\section*{Polarisation potentials: density response of a neutral Fermi liquid at finite wave number}

\subsection*{Conventions}

We consider a homogeneous, isotropic, Galilean-invariant liquid of neutral fermions of mass $m$ and number density $n$ at zero temperature. The pair interaction depends on the positions of the particles and is independent of their velocities. An external potential energy $U(\mathbf r,t)$ couples to the density. We work to first order in $U$. All perturbations vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and a real frequency stands for $\omega+i0$. The induced density is $\delta\rho$, the induced number-current density along $\mathbf q$ is $j$, and the density response is $\chi(q,\omega)=\delta\rho/U$. The Fermi wave number is $k_F$, and $p_F=\hbar k_F$.

\subsection*{Problem 1. A longitudinal vector field acts as a scalar potential}

Particles of mass $M$, interacting through their positions, are placed in a scalar field $U$ and a vector field $\mathbf A$ parallel to $\mathbf q$:
\begin{equation}
H=\sum_i\left[\frac{(\mathbf p_i+\mathbf A(\mathbf r_i,t))^2}{2M}+U(\mathbf r_i,t)\right]+H_{\rm int}.
\label{eq:H}
\end{equation}
Find the scalar potential that produces the same density and current, and relate $j$ to $\delta\rho$.

\paragraph{Solution.}
A longitudinal field is a gradient, $\mathbf A=\nabla\Lambda$, with $\Lambda=A/(iq)$. Write the wave function as $\psi=\exp[-i\sum_i\Lambda(\mathbf r_i,t)/\hbar]\,\psi'$. In the Schr\"odinger equation for $\psi'$, the operator $\mathbf p_i+\mathbf A$ is replaced by $\mathbf p_i$, and $U$ by $U-\partial_t\Lambda$. Since $-\partial_t\Lambda=i\omega\Lambda$, the equivalent potential is
\begin{equation}
U_{\rm eq}=U+\frac{\omega}{q}A.
\label{eq:gauge}
\end{equation}
The transformation leaves unchanged both the density and the current built from the velocities $(\mathbf p_i+\mathbf A)/M$. The two obey the continuity equation, $-i\omega\,\delta\rho+iqj=0$, so that
\begin{equation}
j=\frac{\omega}{q}\,\delta\rho.
\label{eq:cont}
\end{equation}
Neither relation contains $M$.

\subsection*{Problem 2. The self-consistent response}

The premise of polarisation-potential theory is that the liquid responds like a reference system of the form \eqref{eq:H}, driven by the external potential and by two induced fields,
\begin{equation}
U_{\rm pol}=f_q\,\delta\rho,\qquad A_{\rm pol}=g_q\,j.
\label{eq:pol}
\end{equation}
The coefficients $f_q$ and $g_q$ are real and independent of frequency. The density response of the reference system to the total field is the screened response $\chi_{\rm sc}(q,\omega)$. Find $\chi$.

\paragraph{Solution.}
By Eqs.~\eqref{eq:gauge} and \eqref{eq:cont}, the induced vector field is equivalent to the potential $(\omega/q)g_qj=(\omega^2/q^2)g_q\,\delta\rho$. One factor $\omega/q$ comes from the gauge transformation and the other from continuity. Hence
\begin{equation}
\delta\rho=\chi_{\rm sc}\left[U+\left(f_q+\frac{\omega^2}{q^2}g_q\right)\delta\rho\right],
\end{equation}
and solving for $\delta\rho/U$ gives
\begin{equation}
\boxed{\;\chi=\frac{\chi_{\rm sc}}{1-\left[f_q+(\omega^2/q^2)g_q\right]\chi_{\rm sc}}\;}
\label{eq:chi}
\end{equation}
For the next two problems we use the reciprocal form,
\begin{equation}
\frac1\chi=\frac1{\chi_{\rm sc}}-f_q-\frac{\omega^2}{q^2}g_q.
\label{eq:inv}
\end{equation}

\subsection*{Problem 3. What the f-sum rule demands}

Derive the high-frequency limit of $\chi$ from the Hamiltonian of the liquid, and deduce that of $\chi_{\rm sc}$.

\paragraph{Solution.}
Let $\rho_q=\sum_ie^{-i\mathbf q\cdot\mathbf r_i}$ in a volume $\Omega$, and let the eigenstate $|k\rangle$ lie an energy $\hbar\omega_k$ above the ground state $|0\rangle$. By isotropy, $\rho_q$ and $\rho_q^\dagger$ excite the same spectrum with the same weights. First-order perturbation theory then gives
\begin{equation}
\chi=\frac1{\hbar\Omega}\sum_k|\langle k|\rho_q^\dagger|0\rangle|^2\,\frac{2\omega_k}{\omega^2-\omega_k^2}.
\label{eq:spec}
\end{equation}
The interaction commutes with $\rho_q$, and the kinetic energy of each particle contributes $\hbar^2q^2/m$ to the double commutator with the unperturbed Hamiltonian $H_0$:
\begin{equation}
2\sum_k\hbar\omega_k|\langle k|\rho_q^\dagger|0\rangle|^2
=\langle0|[\rho_q,[H_0,\rho_q^\dagger]]|0\rangle=n\Omega\,\frac{\hbar^2q^2}{m}.
\end{equation}
Inserting this in Eq.~\eqref{eq:spec} gives the f-sum rule in two forms,
\begin{equation}
-\frac2\pi\int_0^\infty\omega\,{\rm Im}\,\chi\,d\omega=\frac{nq^2}{m},
\qquad
\chi\to\frac{nq^2}{m\omega^2},
\label{eq:fsum}
\end{equation}
where $|\omega|\to\infty$ is taken along the imaginary axis. Now compare the terms of order $\omega^2$ in Eq.~\eqref{eq:inv}. The constant $f_q$ does not contribute at this order, but the current term does, and $1/\chi_{\rm sc}\to(m/n+g_q)\,\omega^2/q^2$. Therefore
\begin{equation}
\boxed{\;\chi_{\rm sc}\to\frac{nq^2}{m_q\,\omega^2},\qquad m_q=m+ng_q\;}
\label{eq:mq}
\end{equation}
The choice of $g_q$ thus fixes the mass that appears in the sum rule of the reference system. That system has a spectral representation like Eq.~\eqref{eq:spec}, with positive weights, so we require $m_q>0$.

\subsection*{Problem 4. Matching to the Landau kinetic equation}

Take a normal Fermi liquid in the collisionless regime, with $q\ll k_F$ and $\hbar\omega$ much smaller than the Fermi energy. Its quasiparticles have mass $m^*$ and velocity $v_F=p_F/m^*$. The density of states per volume at the Fermi surface, summed over internal states, is $N(0)=3n/(m^*v_F^2)$. The quasiparticle interaction, averaged over internal states, is $\sum_lF_l^sP_l(\cos\theta)/N(0)$, where $\theta$ is the angle between the two momenta. Assume $F_l^s=0$ for $l\ge2$. Solve the kinetic equation and find $f_0$ and $g_0$, the limits of $f_q$ and $g_q$ for $q\to0$.

\paragraph{Solution.}
Write the change of occupation as $\delta n_{\mathbf p}=\delta(\varepsilon_p-\mu)\,\nu(x)$, where $\varepsilon_p$ is the quasiparticle energy, $\mu$ the chemical potential and $x$ the cosine of the angle between $\mathbf p$ and $\mathbf q$. A bar denotes the average $\frac{1}{2}\int_{-1}^1dx$, so that $\delta\rho=N(0)\bar\nu$. With $s=\omega/(qv_F)$, Landau's equation reads
\begin{equation}
(s-x)\,\nu=x\left[U+F_0^s\,\bar\nu+F_1^s\,x\,\overline{x\nu}\right].
\label{eq:landau}
\end{equation}
Its average over $x$ is
\begin{equation}
s\,\bar\nu=\left(1+\frac{F_1^s}{3}\right)\overline{x\nu}.
\label{eq:mom}
\end{equation}
By Galilean invariance the momentum density $N(0)p_F\,\overline{x\nu}$ equals $mj$. Equation~\eqref{eq:cont} then gives $s\bar\nu=(m^*/m)\,\overline{x\nu}$, and comparison with Eq.~\eqref{eq:mom} yields
\begin{equation}
\frac{m^*}{m}=1+\frac{F_1^s}{3}.
\label{eq:mstar}
\end{equation}
Next divide Eq.~\eqref{eq:landau} by $s-x$ and average. The two integrals needed are
\begin{equation}
L(s)=\overline{\left(\frac{x}{s-x}\right)}=\frac s2\ln\frac{s+1}{s-1}-1,
\qquad
\overline{\left(\frac{x^2}{s-x}\right)}=sL(s).
\end{equation}
Thus $\bar\nu=L(s)[U+F_0^s\bar\nu+F_1^ss\,\overline{x\nu}]$. Eliminating $\overline{x\nu}$ with Eq.~\eqref{eq:mom}, we obtain
\begin{equation}
\frac1\chi=\frac1{N(0)L(s)}-\frac1{N(0)}\left[F_0^s+\frac{F_1^s\,s^2}{1+F_1^s/3}\right].
\label{eq:chiL}
\end{equation}
We choose the reference system so that $\chi_{\rm sc}$ tends to $N(0)L(s)$, the response of free quasiparticles, when $q\to0$ at fixed $s$. Equations~\eqref{eq:inv} and \eqref{eq:chiL} must then agree for every $s$. The constant terms give $f_0$. The terms in $s^2$ give $g_0=F_1^s/[N(0)v_F^2(1+F_1^s/3)]$, which equals $mF_1^s/(3n)$ by Eq.~\eqref{eq:mstar}. Hence
\begin{equation}
\boxed{\;f_0=\frac{F_0^s}{N(0)},\qquad ng_0=m^*-m\;}
\label{eq:match}
\end{equation}
At large $s$ we have $L\to1/(3s^2)$, so $N(0)L\to nq^2/(m^*\omega^2)$. This is Eq.~\eqref{eq:mq} with $m_q\to m^*$: the kinetic equation and the sum rule give the same mass.

\subsection*{Problem 5. A screened response at finite wave number}

At each $q$, take as the reference system a free Fermi gas with Fermi wave number $k_F$ and mass $m_q$. Compute $\chi_{\rm sc}$ and show that it meets the conditions of Problems 3 and 4.

\paragraph{Solution.}
Introduce
\begin{equation}
z=\frac{q}{2k_F},\qquad u=\frac{m_q\omega}{p_Fq},\qquad N_q=\frac{3n}{p_F^2}\,m_q.
\end{equation}
Let $tp_F$ be the component of a particle's momentum along $\mathbf q$. The fraction of particles in the interval $dt$ is $\frac{3}{4}(1-t^2)\,dt$, and absorbing the momentum $\hbar\mathbf q$ costs the energy $\Delta=(\hbar p_Fq/m_q)(t+z)$. Each particle contributes $1/(\hbar\omega-\Delta)-1/(\hbar\omega+\Delta)$ to the response; the Pauli-blocked transitions cancel in pairs in the sum. Therefore $\chi_{\rm sc}=N_q\,\ell(u,z)$, with the Lindhard function
\begin{equation}
\begin{split}
\ell(u,z)&=\frac1{8z}\int_{-1}^1(1-t^2)\left[\frac1{u-z-t}-\frac1{u+z+t}\right]dt\\
&=-\frac{1}{2}+\frac{Y(u-z)-Y(u+z)}{8z},
\qquad Y(y)=(1-y^2)\ln\frac{y+1}{y-1}.
\end{split}
\label{eq:lind}
\end{equation}
Here we used $\int_{-1}^1(1-t^2)\,dt/(y-t)=Y(y)+2y$. For real $u>0$ the poles of the integrand give
\begin{equation}
{\rm Im}\,\ell=-\frac{\pi}{8z}\left\{[1-(u-z)^2]_+-[1-(u+z)^2]_+\right\},
\label{eq:iml}
\end{equation}
where $[y]_+=\max(y,0)$. The particle--hole continuum therefore ends at $u=1+z$.

For large $u$ the bracket in the integrand tends to $2(z+t)/u^2$. Then $\ell\to1/(3u^2)$ and $\chi_{\rm sc}\to nq^2/(m_q\omega^2)$, as Eq.~\eqref{eq:mq} demands. For $z\to0$ we have $u\to s$, $N_q\to N(0)$ and $\ell\to-\frac{1}{2}-\frac{1}{4}Y'(s)=L(s)$, as required in Problem 4.

\subsection*{Problem 6. The collective mode and its weight}

With this $\chi_{\rm sc}$, find when an undamped mode lies above the continuum and what share $W$ of the f-sum it carries.

\paragraph{Solution.}
Since $N_qg_q\omega^2/q^2=3(1-m/m_q)u^2$, Eq.~\eqref{eq:inv} becomes
\begin{equation}
\chi=\frac{N_q}{D(u)},\qquad
D(u)=\frac1{\ell(u,z)}-N_qf_q-3\left(1-\frac m{m_q}\right)u^2.
\label{eq:D}
\end{equation}
A mode is a zero $u_q$ of $D$, with frequency $\omega_q=u_qp_Fq/m_q$.

Applied to the free gas, Eq.~\eqref{eq:spec} has the form $\ell=\sum_kc_k/(u^2-b_k^2)$, with $c_k>0$, $0<b_k\le1+z$ and $\sum_kc_k=\frac{1}{3}$. Above the continuum the Cauchy--Schwarz inequality gives
\begin{equation}
\frac{d(1/\ell)}{d(u^2)}=\frac1{\ell^2}\sum_k\frac{c_k}{(u^2-b_k^2)^2}\ge3,
\qquad\text{so}\qquad
\frac{dD}{d(u^2)}\ge\frac{3m}{m_q}.
\label{eq:slope}
\end{equation}
Thus $D$ rises monotonically and without bound. It has one zero above the continuum if $D(1+z)<0$, and none otherwise. To evaluate this condition we use $Y(1)=0$ in Eq.~\eqref{eq:lind}:
\begin{equation}
\ell(1+z,z)=\frac{1}{2}\left[(1+z)\ln\left(1+\frac1z\right)-1\right].
\label{eq:edge}
\end{equation}
In the reduced variables the sum rule \eqref{eq:fsum} reads
\begin{equation}
-\frac{6m}{\pi m_q}\int_0^\infty u\,{\rm Im}\frac1{D(u)}\,du=1.
\label{eq:red}
\end{equation}
The mode contributes ${\rm Im}(1/D)=-\pi\,\delta(u-u_q)/D'(u_q)$, where the prime denotes $d/du$. Its share is
\begin{equation}
W=\frac{6m}{m_q}\,\frac{u_q}{D'(u_q)},
\label{eq:W}
\end{equation}
and Eq.~\eqref{eq:slope} implies $0<W\le1$.

\subsection*{Problem 7. Shielded NaK molecules: the long-wavelength parameters}

Model a gas of shielded NaK molecules as identical fermions in a single internal state, with mass $m=63$~amu and density $n=5 \times 10^{12}\,\mathrm{cm^{-3}}$. Assume that the shielding removes inelastic collisions and leaves an isotropic effective interaction, described by the soft-core pseudopotential
\begin{equation}
V(r)=V_0\,e^{-r^2/R^2}.
\end{equation}
The assumed parameters are $R=500$~nm and $V_0/h=4$~kHz, so all the numbers below belong to this model. Take the Hartree--Fock energy of $V$ as the energy functional, and find $f_0$ and $g_0$.

\paragraph{Solution.}
For one internal state $k_F=(6\pi^2n)^{1/3}$, which gives $k_FR=3.33$ and $p_F^2/(2mh)=3.56$~kHz. The Fourier transform of the pseudopotential is
\begin{equation}
\tilde V(k)=\tilde V_0\,e^{-k^2R^2/4},\qquad \tilde V_0=\pi^{3/2}R^3V_0.
\end{equation}
The Hartree--Fock interaction energy is $(2\Omega)^{-1}\sum_{\mathbf k\mathbf k'}[\tilde V(0)-\tilde V(|\mathbf k-\mathbf k'|)]\,n_{\mathbf k}n_{\mathbf k'}$, where $n_{\mathbf k}$ are the occupations. Its second variation shows that the square bracket is the quasiparticle interaction $\varphi$. On the Fermi surface $|\mathbf k-\mathbf k'|^2=2k_F^2(1-\cos\theta)$, so
\begin{equation}
\varphi=\tilde V_0\left[1-e^{-a(1-\cos\theta)}\right],\qquad a=\frac{k_F^2R^2}{2}.
\end{equation}
The Legendre coefficients $\varphi_l=\frac{2l+1}{2}\int_{-1}^1\varphi\,P_l\,d\cos\theta$ for $l=0$ and $l=1$ are
\begin{equation}
\varphi_0=\tilde V_0\left[1-\frac{1-e^{-2a}}{2a}\right],\qquad
\varphi_1=-3\tilde V_0\left[\frac{1+e^{-2a}}{2a}-\frac{1-e^{-2a}}{2a^2}\right].
\end{equation}
As a further premise of the model we set the higher harmonics to zero, so that Problem 4 applies with $F_l^s=N(0)\varphi_l$. Because $N(0)=(3n/p_F^2)\,m^*$ itself contains $m^*$, Eq.~\eqref{eq:mstar} has to be solved for the mass:
\begin{equation}
\frac m{m^*}=1-\frac{nm\varphi_1}{p_F^2}.
\end{equation}
This gives $m^*/m=0.698$, $F_0^s=3.72$ and $F_1^s=-0.906$. By Eq.~\eqref{eq:match},
\begin{equation}
\frac{nf_0}{h}=12.7\ \mathrm{kHz},\qquad \frac{ng_0}{m}=-0.302.
\end{equation}
The direct term of $\varphi$ is independent of angle, so $g_0$ comes from exchange. It is negative, and the quasiparticles are lighter than the molecules.

\subsection*{Problem 8. Shielded NaK molecules: zero sound at finite wave number}

Complete the model by assuming that both polarisation potentials have the form factor of the pseudopotential:
\begin{equation}
f_q=f_0\,e^{-q^2R^2/4},\qquad g_q=g_0\,e^{-q^2R^2/4}.
\end{equation}
Find the speed of zero sound, the frequency and weight of the mode at finite $q$, and the wave number at which it reaches the continuum. What happens to the sum rule if the current term is dropped from Eq.~\eqref{eq:chi} while $\chi_{\rm sc}$ is kept?

\paragraph{Solution.}
The mass $m_q=m+(m^*-m)e^{-q^2R^2/4}$ rises from $m^*$ towards $m$ as $q$ grows, so it is positive. For $q\to0$ the mode is the zero of Eq.~\eqref{eq:chiL},
\begin{equation}
\frac1{L(s)}=F_0^s+\frac{F_1^s\,s^2}{1+F_1^s/3}.
\end{equation}
The root is $s=1.161$. With $v_F=9.63$~mm/s, the speed of zero sound is $sv_F=11.2$~mm/s.

At finite $q$ we solve $D(u_q)=0$ with Eqs.~\eqref{eq:lind} and \eqref{eq:D}, and take the weight from Eq.~\eqref{eq:W}. The table also lists the upper edge of the continuum, $\omega_+=(1+z)p_Fq/m_q$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$q/k_F$ & $m_q/m$ & $\omega_q/2\pi$ (kHz) & $\omega_+/2\pi$ (kHz) & $W$\\
\hline
0.1 & 0.706 & 1.18 & 1.06 & 0.902\\
0.2 & 0.730 & 2.29 & 2.15 & 0.864\\
0.3 & 0.765 & 3.31 & 3.22 & 0.770\\
\hline
\end{tabular}
\end{center}

In all three rows the mode lies above the continuum and carries more than half of the f-sum, with a share that falls as $q$ increases. Evaluated with Eq.~\eqref{eq:edge}, $D(1+z)$ changes from negative to positive at $q=0.396\,k_F$. There the mode reaches the edge of the continuum.

The gap between the phase velocity $\omega_q/q$ of the mode and that of the continuum edge, $\omega_+/q$, closes steadily as $q$ grows, as the figure shows for $k_FR=3.33$ and $V_0/h=4$~kHz. At long wavelengths the two curves start from $sv_F=11.2$~mm/s and $v_F=9.63$~mm/s. The mode then slows down and meets the edge at the right end of the plot, at a phase velocity of 10.0~mm/s.

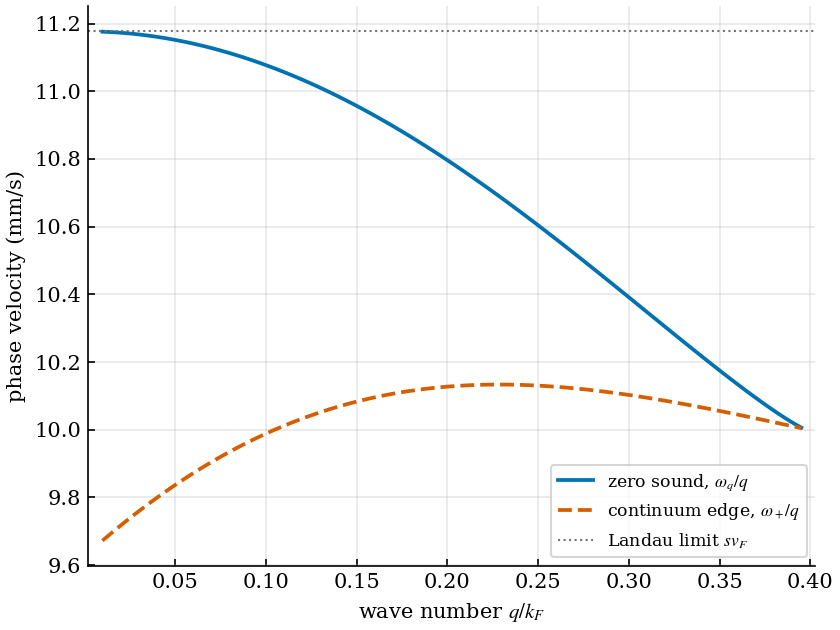

For the middle row, integrating Eq.~\eqref{eq:red} over $0<u<1+z$ with Eqs.~\eqref{eq:lind} and \eqref{eq:iml} gives a continuum share of 0.136. Together with the share 0.864 of the mode, it exhausts the sum rule.

If the current term were dropped, $\chi$ would have the same high-frequency limit as $\chi_{\rm sc}$, namely $nq^2/(m_q\omega^2)$. The f-sum would then be too large by the factor $m/m_q$, which is 1.37 for the middle row. The term $(\omega^2/q^2)g_q$ in Eq.~\eqref{eq:chi} replaces $m_q$ in this limit by the molecular mass $m$.